Valley gaps of a circularly driven honeycomb lattice with a large offset

Take a two-band π model of the monolayer hBN kind: sublattice A has on-site energy +M, sublattice B has −M, and nearest neighbours are joined by a real hopping t. The bonds from A to B are δ_j = a(cos φ_j, sin φ_j), with φ_j = 2πj/3 and j = 0, 1, 2. A uniform vector potential A(t) = A₀(sin ωt, −cos ωt) rotates counterclockwise. For electrons of charge −e it multiplies the hopping from B to A by exp[iK sin(ωt − φ_j)], where K = eA₀a/ħ.

The question is how the two valley gaps respond when the light or the offset is changed.

**The effective model**

Since exp(iK sin x) = Σ_m J_m(K) exp(imx), the A–B element of the Bloch Hamiltonian has the Fourier components

f_m(k) = t J_m(K) Σ_j exp(ik·δ_j − imφ_j).

Write H(t) = Σ_m H_m exp(imωt). For ħω large compared with |t| and 2|M|, the van Vleck expansion to first order in 1/ω is

H_eff = H₀ + Σ_{m>0} [H_m, H_{−m}]/(mħω).

The static part H₀ contains the offset and the reduced hopping tJ₀(K). The commutator equals (|f_m|² − |f_{−m}|²)σ_z, and the sum over bonds gives

|f_m|² − |f_{−m}|² = 4t² J_m² sin(2πm/3) S(k),
S(k) = Σ_j sin[k·(δ_{j+1} − δ_j)], with δ₃ = δ₀.

The coefficient of σ_z is therefore M + 2t₂S(k), where

t₂ = (2t²/ħω) Σ_{m>0} J_m(K)² sin(2πm/3)/m.

This is Haldane's model with an imaginary second-neighbour hopping of size |t₂|. For small K the m = 1 term leads, and t₂ ≈ √3 t²J₁(K)²/(ħω).

At the valleys τ = ±1, defined by k·δ_j = 2πτj/3 up to multiples of 2π, the nearest-neighbour term vanishes and S = 3√3τ/2. With h = 3√3 t₂ the valley gaps are

Δ_τ = 2|M + τh|.

For M = 0 both equal 6√3|t₂|. By Haldane's result, with tJ₀(K) ≠ 0, the Chern number has magnitude 1 for |M| < |h| and is zero for |M| > |h|.

The response to follow is the valley splitting D = Δ₊ − Δ₋. For M > 0 and h > 0,

D = 4h if M > h, and D = 4M if M < h.

**Prediction by reasoning**

Start with M > h > 0 and change one condition at a time.

1. Reverse the rotation. This replaces φ_j by −φ_j in the drive phase, so t₂ changes sign. D keeps its size and changes sign: the valleys exchange their gaps.

2. Double the electric field at fixed ω. The field amplitude is E₀ = ωA₀, so K doubles. Expanding the Bessel functions gives

t₂ = (√3 t²K²/4ħω)(1 − 9K²/32 + …).

The prefactor grows fourfold, while the bracket shrinks. D should rise by a factor below 4.

3. Double ω at fixed electric field. Now K halves, and the explicit 1/ω gives another factor 1/2. The prefactor falls to 1/8, while the bracket grows. D should fall to slightly more than 1/8 of its value.

4. Halve M, staying above h. Both gaps shrink by the same amount, so D does not change.

5. Lower M below h. The mass M − h at τ = −1 changes sign, the model becomes topological, and D is now set by the offset: D = 4M.

**Prediction by calculation**

Let the model have the assumed values t = 2.5 eV and M = 2 eV. The drive has ħω = 30 eV and K = 0.6. Summing through m = 12 gives t₂ = 29.3 meV and h = 0.152 eV. The offset is 13.1 times the topological threshold, so the starting state is trivial, with D = 0.609 eV.

As a check on the expansion, diagonalising the Floquet matrix at both valleys, with nine Fourier blocks, gives D = 0.617 eV.

The effective model then gives:

1. Rotation reversed: D = −0.609 eV.
2. Field doubled: D = 1.77 eV, a factor of 2.90.
3. Frequency doubled at fixed field: D = 0.0823 eV, a factor of 0.135.
4. Offset halved: D = 0.609 eV, as at the start.
5. Offset lowered to an assumed 0.1 eV: D = 0.400 eV, with a Chern number of magnitude 1.

In the first four cases |M| remains above |h|, and the Chern number stays zero. Light therefore splits the valley gaps of the large-offset model without making it topological; in case 5 the same light suffices because the offset lies below the threshold h: M/h = 0.656, which is below 1.

The splitting D rises with the offset until the gap at τ = −1 closes at M = h; beyond that point D stays constant while both gaps grow together. The curves give Δ₊, Δ₋ and D of the effective model against M, with t = 2.5 eV, ħω = 30 eV and K = 0.6 held fixed, and the vertical line marks the threshold h = 0.152 eV.

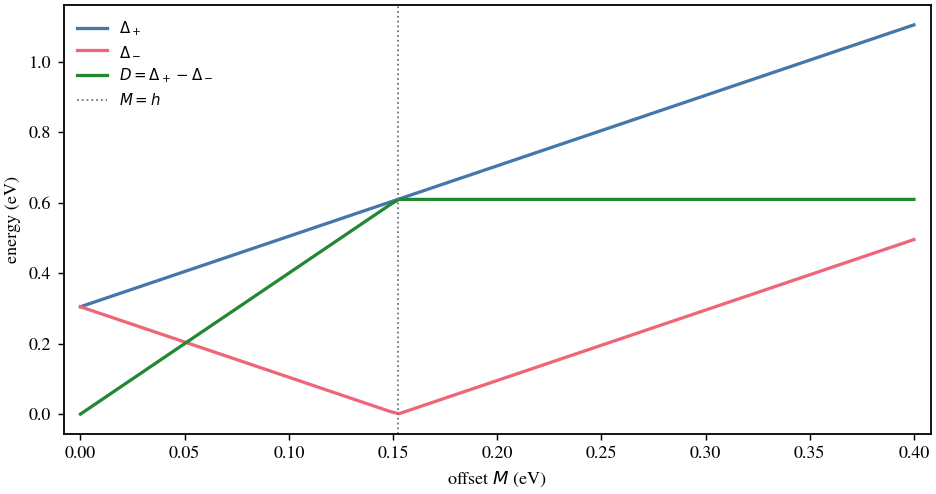

